Steady O concentration and decay rate in hot ozone

1. Beside "the mechanism"

The system is a model of the hot ozone–oxygen gas that supplies O atoms in the ozone oxidation of silicon, taken apart from any surface. Square brackets denote number densities, and the subscript 0 marks values at time t = 0. There are five premises.

(a) Three elementary steps change the composition, and no others do:

O₃ + M → O₂ + O + M   (dissociation, coefficient kf)
O₂ + O + M → O₃ + M   (recombination, coefficient kb)
O + O₃ → 2 O₂   (abstraction, coefficient k₂)

The model thus contains no wall reaction, no photolysis, no pairing of two O atoms and no reversal of the third step.

(b) Each step obeys the law of mass action as written. M is a collision partner that leaves the step chemically unchanged. Every O₂ and O₃ molecule serves as M with the same efficiency, and the atoms are not counted in M.

(c) The gas is ideal and uniform. It fills a closed vessel of fixed volume and is held at a fixed temperature T, so the three coefficients are constants.

(d) At t = 0 the gas contains no atoms, some ozone, and at least as much O₂ as O₃.

(e) The pure number ε = 9kf/(kb[O₂]₀) is less than 1/2. Note 6 shows where this combination comes from.

The abbreviations are

x = [O],   y = [O₃],   z = [O₂],   m = [M] = y + z,   K = kf/kb.

With densities in cm⁻³, kf and k₂ are in cm³/s and kb is in cm⁶/s. The ratio K is therefore a density, and ε = 9(K/z₀).

2. Beside "the rate equations"

By premise (b) the numbers of events per unit volume and time are

r₁ = kf y m,   r₋₁ = kb x z m,   r₂ = k₂ x y   (1)

for dissociation, recombination and abstraction. Each density changes at the sum of these rates, each multiplied by the number of particles of that kind which the event creates or removes. The volume is fixed, so no dilution term enters:

dx/dt = r₁ − r₋₁ − r₂,
dy/dt = −r₁ + r₋₁ − r₂,   (2)
dz/dt = r₁ − r₋₁ + 2r₂.

The partner M stands on both sides of its steps, but its density is not constant. Adding the last two lines gives dm/dt = r₂, because abstraction turns one molecule and one atom into two molecules.

Every loss term in (2) is proportional to the density that it depletes. Hence no density becomes negative, and y and z, which start positive, stay positive. Division by them is allowed below.

When the first two steps balance, r₁ = r₋₁ gives xz/y = K, with m cancelled. So K is the equilibrium constant of O₃ ⇌ O₂ + O in density units.

3. Beside "add the equations"

Two sums of the lines of (2) follow without any approximation:

d(x + 3y + 2z)/dt = 0,   d(x + y)/dt = −2r₂.   (3)

The first is the conservation of oxygen nuclei. The second concerns the odd oxygen x + y, the number of particles with an odd count of nuclei. Dissociation and recombination convert one odd particle into another and leave the sum unchanged. Abstraction removes two at once.

Let n = z₀ + 3y₀/2, the O₂ density that complete decomposition would leave. The first sum in (3) then reads x + 3y + 2z = 2n, and solving it for z and for m = y + z gives

z = n − (3y + x)/2,   m = n − (x + y)/2.   (4)

By the second sum, x + y cannot rise above its initial value y₀. Then 3y + x ≤ 3y₀ as well, and (4) together with premise (d) yields

y ≤ y₀ ≤ z₀ ≤ z,   m₀ ≤ m ≤ n.   (5)

These inequalities hold throughout the reaction, and they will bound the error of the steady state.

4. Beside "set d[O]/dt = 0"

Both loss terms of the atoms are proportional to x. The first line of (2) can therefore be written as a source minus a first-order loss:

dx/dt = S − λx,   S = kf y m,   λ = kb z m + k₂ y.   (6)

Here S is the number of atoms released per unit volume and time. The quantity λ is the loss rate of one atom, and 1/λ is its mean lifetime at fixed y, z and m.

The steady density xₛ is defined as the value of x at which the right side of (6) vanishes for the present y, z and m. It is xₛ = S/λ, or in full

[O]ₛ = kf[O₃][M]/(kb[O₂][M] + k₂[O₃]).   (7)

With this definition, (6) becomes dx/dt = −λ(x − xₛ). The atom density rises when it is below xₛ and falls when it is above, so it moves toward xₛ from either side.

The value xₛ itself changes as the ozone is consumed. The steady-state approximation is thus the statement that x stays close to a moving value, and it does not require x to be constant. Note 5 draws the consequence of x = xₛ, and notes 6 and 7 prove how closely that equality holds.

5. Beside "substitute into the ozone equation"

At x = xₛ the first line of (2) gives r₁ − r₋₁ = r₂. The second line then becomes dy/dt = −(r₁ − r₋₁) − r₂ = −2r₂. Call the steady decay rate R = 2k₂xₛy. Inserting (7) gives

−d[O₃]/dt = R = 2 kf k₂[O₃]²[M]/(kb[O₂][M] + k₂[O₃]).   (8)

The third line of (2) gives dz/dt = 3r₂ = 3R/2, which is the stoichiometry of the overall reaction 2 O₃ → 3 O₂. By convention R counts ozone molecules lost. The number of overall reactions per unit volume and time is R/2.

The factor 2 can also be found by following one atom. Its two ways of disappearing compete at the rates kb z m and k₂ y, so the probability that it ends by abstraction is

p = k₂ y/λ,   with   1 − p = kb z m/λ.   (9)

The dissociation that made the atom removed one ozone molecule. With probability 1 − p the atom recombines and restores that molecule, for a net loss of zero. With probability p it destroys a second one, for a net loss of two. The mean loss per dissociation is 2p, and so

R = 2pS,   (10)

which is (8) again. At fixed composition, the chance that the j-th dissociation is the first to end in abstraction is p(1 − p)ʲ⁻¹. Weighting this by j and summing over j ≥ 1 gives a mean of 1/p dissociations per overall reaction.

6. Beside "the atoms adjust quickly"

The word "quickly" calls for a comparison of λ with the rate at which xₛ moves. Define the ratio u = x/xₛ and the fractional rate of fall γ = −d(ln xₛ)/dt. The quotient rule and (6) give

du/dt = λ(1 − u) + γu,   u = 0 at t = 0.   (11)

To find γ, take the logarithm of xₛ = kf y m/λ. By (9),

d ln λ = (1 − p)(d ln z + d ln m) + p d ln y,

and subtracting this from d ln y + d ln m leaves

d ln xₛ = (1 − p)(d ln y − d ln z) + p d ln m.   (12)

The changes of y, z and m must be taken from the full equations (2), since using the steady state here would assume what is to be proved. In terms of u the three rates are r₁ = S, r₋₁ = (1 − p)uS and r₂ = puS. Therefore

dy/dt = −S[1 − (1 − 2p)u],
dz/dt = S[1 − (1 − 3p)u],   (13)
dm/dt = Spu.

Suppose for the moment that 0 ≤ u ≤ 2; note 7 removes this supposition. Each factor multiplying S in (13) is linear in u at fixed p and linear in p at fixed u. Its extreme values therefore lie at the corners, where u is 0 or 2 and p is 0 or 1. Evaluating the corners gives

|dy/dt| ≤ 3S,   |dz/dt| ≤ 5S,   |dm/dt| ≤ 2S.

Put these into (12), and replace the weights p and 1 − p by their upper bound 1. With S = kf y m,

|γ| ≤ kf m (3 + 5y/z + 2y/m) ≤ 9kf m.

The last step uses y/z ≤ 1 and y/m ≤ 1/2, both of which follow from (5). Also by (5), λ ≥ kb z m ≥ kb z₀ m. The density m cancels in the ratio:

|γ|/λ ≤ 9kf/(kb z₀) = ε.   (14)

So ε bounds the fractional rate of change of xₛ, measured in units of the loss rate of an atom. It is fixed by the equilibrium constant K and the initial O₂ density, and it does not contain k₂.

7. Beside "after a short induction period"

Measure time in atom lifetimes by the variable s = ∫λ dt, with s = 0 at t = 0. Equation (11) becomes du/ds = 1 − u + (γ/λ)u. Since u ≥ 0, the bound (14) gives two inequalities:

du/ds + (1 − ε)u ≤ 1,   du/ds + (1 + ε)u ≥ 1.

Multiply the first by exp[(1 − ε)s] and the second by exp[(1 + ε)s]. Each left side is then a derivative, and integration from u = 0 gives

(1 − exp[−(1 + ε)s])/(1 + ε) ≤ u ≤ (1 − exp[−(1 − ε)s])/(1 − ε).   (15)

The upper bound is below 1/(1 − ε), which is less than 2 by premise (e). The ratio u starts at zero and is continuous. If it reached 2 for a first time, (15) would hold up to that time and contradict it. The supposition of note 6 is therefore met at all times.

The bounds can be simplified. For ε < 1/2, the upper one is at most 1 + 2ε. The lower one is at least (1 − ε)(1 − exp(−s)), which is at least 1 − ε − exp(−s). Once exp(−s) has fallen to ε, both lie within 2ε of unity. By (5), λ ≥ kb z₀ m₀ and hence s ≥ kb z₀ m₀ t. It follows that

|x/xₛ − 1| ≤ 2ε   for   t ≥ tᵢ = ln(1/ε)/(kb z₀ m₀).   (16)

This is the precise content of "d[O]/dt = 0". Equation (6) reads dx/dt = S(1 − u), so after tᵢ the derivative is at most the fraction 2ε of the source term.

The ozone used up before tᵢ is bounded too. From |dy/dt| ≤ 3S and m ≤ n one has |d(ln y)/dt| ≤ 3kf n. The fraction lost during the induction period is thus at most 3kf n tᵢ.

The error of the decay law needs a separate step. The first line of (13) can be rearranged to

−dy/dt = 2pS + (1 − 2p)(1 − u)S.

The first term is R. Since |1 − 2p| ≤ 1, the second is at most 2εS in magnitude after tᵢ. Dividing by R = 2pS gives

|(−dy/dt)/R − 1| ≤ ε/p   for   t ≥ tᵢ.   (17)

Under premises (a) to (e), and for t ≥ tᵢ, the atom density therefore departs from (7) by a fraction of at most 2ε, and the ozone decay rate departs from (8) by a fraction of at most ε/p.

8. Beside "two limiting cases"

Define two reference densities,

xₑ = K y/z,   xₘ = kf m/k₂.

The first is the atom density at which dissociation balances recombination. The second is the density at which dissociation balances abstraction. Comparison with (7) and (9) shows that

xₛ = (1 − p)xₑ = p xₘ,   and so   1/xₛ = 1/xₑ + 1/xₘ.   (18)

The steady density lies below both. In particular, at given T and m no enrichment with ozone raises it above xₘ, which does not depend on the ozone fraction.

When k₂y ≪ kb z m, p tends to 0 and nearly every atom recombines. Then xₛ approaches xₑ, and

R ≈ 2k₂K y²/z.   (19)

The decay is of second order in ozone, is inhibited by O₂, and has lost its explicit dependence on M.

When k₂y ≫ kb z m, p tends to 1 and nearly every atom destroys a second ozone molecule. Then xₛ approaches xₘ, and

R ≈ 2kf y m.   (20)

The decay is of first order in ozone, and dissociation sets its pace.

Because R = 2k₂xₛy, equation (18) also gives the errors of these forms. Form (19) is too large by the factor 1/(1 − p), and form (20) by the factor 1/p. The two errors are equal at p = 1/2, where y/z = kb m/k₂.

9. Beside "the order of the reaction"

Between the limits there is no single power law, but there are local exponents. From R = 2k₂xₛy and (12), with y, z and m treated as separate arguments of the formula,

d ln R = (2 − p) d ln y − (1 − p) d ln z + p d ln m.   (21)

The local order is 2 − p in ozone, −(1 − p) in O₂ and p in M. Now compare mixtures of equal temperature and composition at different pressures P. All three densities are proportional to P, so (12) and (21) give

d ln xₛ/d ln P = p,   d ln R/d ln P = 1 + p.

The same differentiation applies to the coefficients. For any quantity q define the activation energy as k_B T² d(ln q)/dT at fixed densities, with k_B the Boltzmann constant. Let Ef, Eb and E₂ be those of kf, kb and k₂. Since kb and k₂ enter ln λ with the weights 1 − p and p,

E(xₛ) = Ef − (1 − p)Eb − pE₂,   E(R) = Ef + (1 − p)(E₂ − Eb).

Both depend on the composition through p.

10. Beside "integrate"

Equation (8) gives the rate at one instant. To follow the decay, z and m must be expressed through y. By (18) and (5), xₛ/y ≤ K/z₀, and with u < 2 this gives x/y < 2ε/9. The steady-state description drops these small terms in x from (4), leaving

z = n − 3y/2,   m = n − y/2,

and applies (8) from t = 0, passing over the induction period bounded in note 7. The reciprocal of (8) splits into two terms:

1/R = z/(2k₂K y²) + 1/(2kf y m).

In the first, z/y² = n/y² − 3/(2y). In the second, 1/(y m) = [1/y + 1/(2m)]/n, as is seen by putting the bracket over a common denominator and using m + y/2 = n. The elapsed time is the integral of 1/R over the ozone density from y to y₀. Term by term, with dm = −dy/2,

t = [n(1/y − 1/y₀) − (3/2) ln(y₀/y)]/(2k₂K) + ln[y₀m/(y m₀)]/(2kf n).   (22)

The first part is the time that form (19) would require, and the second is the time that form (20) would require. The two times add.

Let f = y₀/m₀ be the initial mole fraction of ozone, so that n = m₀(1 + f/2). At y = y₀/2 the partner density is m = m₀(1 + f/4), and (22) gives the first half-life:

t½ = [1/f + 1/2 − (3/2) ln 2]/(2k₂K) + ln(2 + f/2)/[kf m₀(2 + f)].   (23)

As y tends to zero, the term in 1/y outgrows the logarithms in (22), and the product y t tends to n/(2k₂K). The late decay given by (22) thus follows 1/t and is not exponential.

11. Beside "for example"

Take an ozone mole fraction of 5 percent in O₂ at 200 °C, that is T = 473.15 K, and an initial pressure of one atmosphere, P = 101325 Pa. The rate coefficients at this temperature are assumed round parameters of the model:

kf = 4 × 10⁻²⁰ cm³/s,   kb = 2 × 10⁻³⁴ cm⁶/s,   k₂ = 10⁻¹³ cm³/s.

All the results below belong to the model with these coefficients.

The ideal gas law gives m₀ = P/(k_B T) = 1.55 × 10¹⁹ cm⁻³. Of this, y₀ = 7.76 × 10¹⁷ cm⁻³ is ozone and z₀ = 1.47 × 10¹⁹ cm⁻³ is O₂. The equilibrium constant is K = 2.00 × 10¹⁴ cm⁻³, so ε = 1.22 × 10⁻⁴ and premise (e) is met. By (16) the atom density is within a fraction 2.44 × 10⁻⁴ of its steady value after tᵢ = 1.97 × 10⁻⁴ s. At most 0.038 percent of the ozone is lost by then.

Each ozone molecule dissociates at the rate kf m₀ = 0.620 s⁻¹, which makes S = 4.81 × 10¹⁷ cm⁻³ s⁻¹. An atom recombines at the rate kb z₀m₀ = 4.57 × 10⁴ s⁻¹ and reacts with ozone at the rate k₂y₀ = 7.76 × 10⁴ s⁻¹. Its lifetime is 1/λ = 8.11 × 10⁻⁶ s, and p = 0.629. Equations (7) and (8) give, at the initial composition,

[O]ₛ = 3.90 × 10¹² cm⁻³,
−d[O₃]/dt = 6.05 × 10¹⁷ cm⁻³ s⁻¹.

The atoms have a mole fraction of 2.52 × 10⁻⁷, and the ozone decays at the fractional rate R/y₀ = 0.781 s⁻¹.

At this total density p = 1/2 falls at an ozone fraction of 3.01 percent, so the mixture lies between the limits of note 8. Form (19) would overstate the rate by a factor of 2.70, and form (20) by a factor of 1.59. The local order in ozone is 1.37.

Equation (18) joins the two limits through 1/xₛ = 1/xₑ + 1/xₘ, and the figure shows these three densities at the initial composition against the ozone mole fraction f, with T = 473.15 K, P = 101325 Pa and the assumed coefficients held fixed. In dilute ozone xₛ follows xₑ and grows nearly in proportion to f, while in rich mixtures it levels off below xₘ = 6.20 × 10¹² cm⁻³. The two limits cross at f = 3.01 percent, where p = 1/2 and xₛ is half of either.

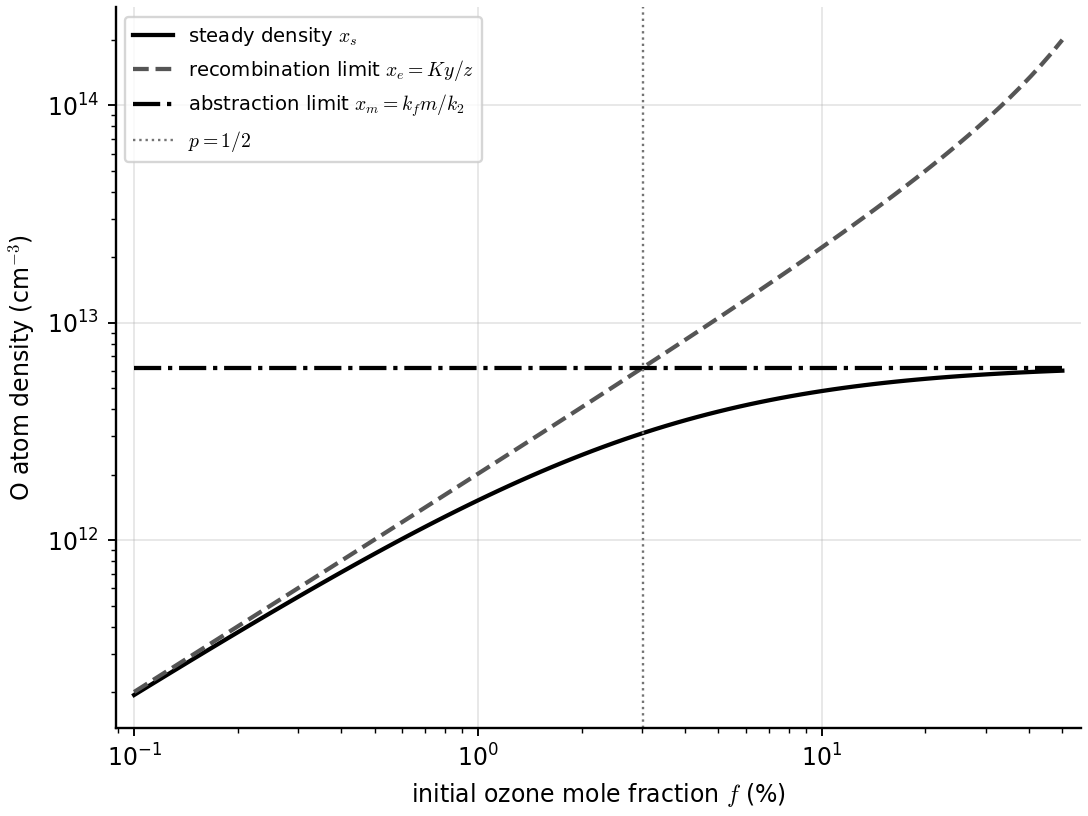

Equation (22), with (7), (8) and (9), gives the later course:

y/y₀ = 1/2:   t = 1.04 s,   p = 0.446,   xₛ = 2.80 × 10¹² cm⁻³,   R = 2.17 × 10¹⁷ cm⁻³ s⁻¹
y/y₀ = 1/4:   t = 2.59 s,   p = 0.282,   xₛ = 1.78 × 10¹² cm⁻³,   R = 6.92 × 10¹⁶ cm⁻³ s⁻¹
y/y₀ = 1/10:   t = 6.35 s,   p = 0.134,   xₛ = 8.51 × 10¹¹ cm⁻³,   R = 1.32 × 10¹⁶ cm⁻³ s⁻¹

The probability p falls along this course, so the bound (17) on the error of the decay rate is largest in the last line, where it is 0.091 percent. The half-life of 1.04 s from (23) is longer than the 0.888 s that an exponential decay at the initial fractional rate would give, because a growing share of the atoms returns to ozone. The atom density falls more slowly than the ozone density: while the ozone drops by a factor of 10, the steady O density drops by a factor of 4.59.